# Why the returns count twice in the diffusion coefficient

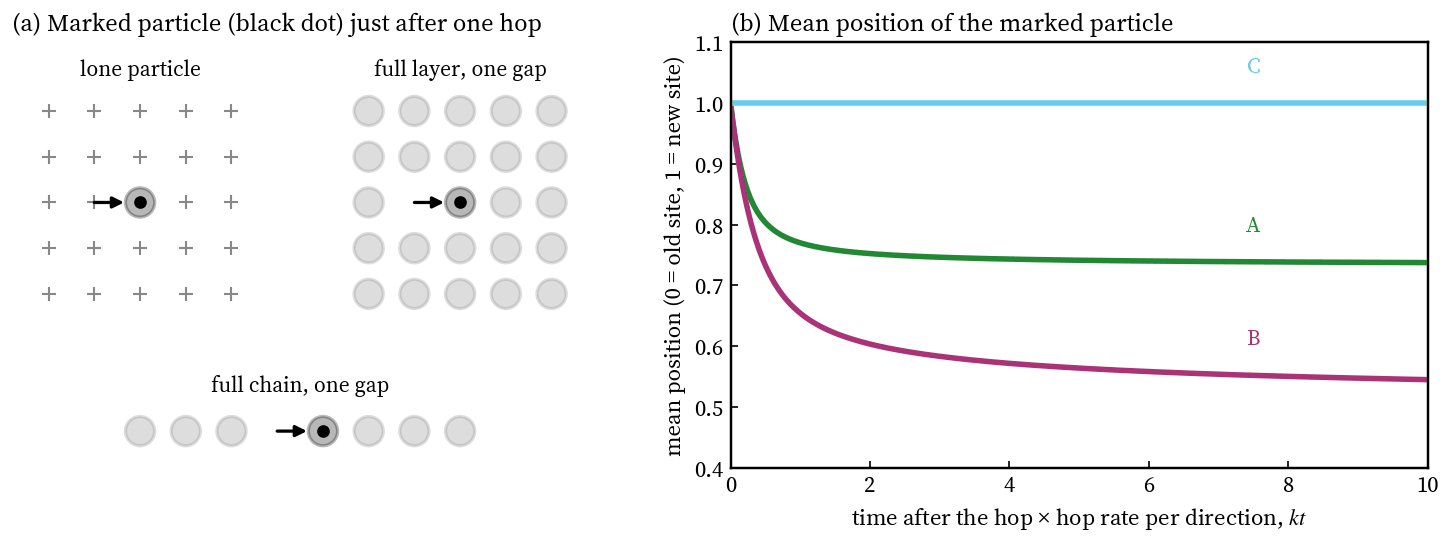

You took the height where the green curve levels off as the factor by which backward hops slow diffusion in the layer. That height, call it $h$, is where the particle ends up on average after one hop. The diffusion factor is different, and the chain shows why.

Follow the black dot in the chain. It has just hopped right, so the only gap is behind it. Its next move must be back, the one after that forward again: it shuttles between two sites forever. Its long-time diffusion is zero, yet magenta is sinking towards 0.5, where the gap is equally likely to be on either side.

Diffusion depends on the squared displacement, which multiplies every hop by every other hop. Each hop is partly undone by later ones, on average by $1-h$. Since forward and reverse hops have equal rates, it is correlated just as strongly with earlier ones. Relative to equally frequent hops without memory, the factor is therefore

$$f = 1-2(1-h) = 2h-1.$$

For the chain, $h=0.5$ gives $f=0$, as it must. The lone particle, light blue, gives 1. Now put in your green reading: the layer keeps slightly less than half of the memory-free diffusion.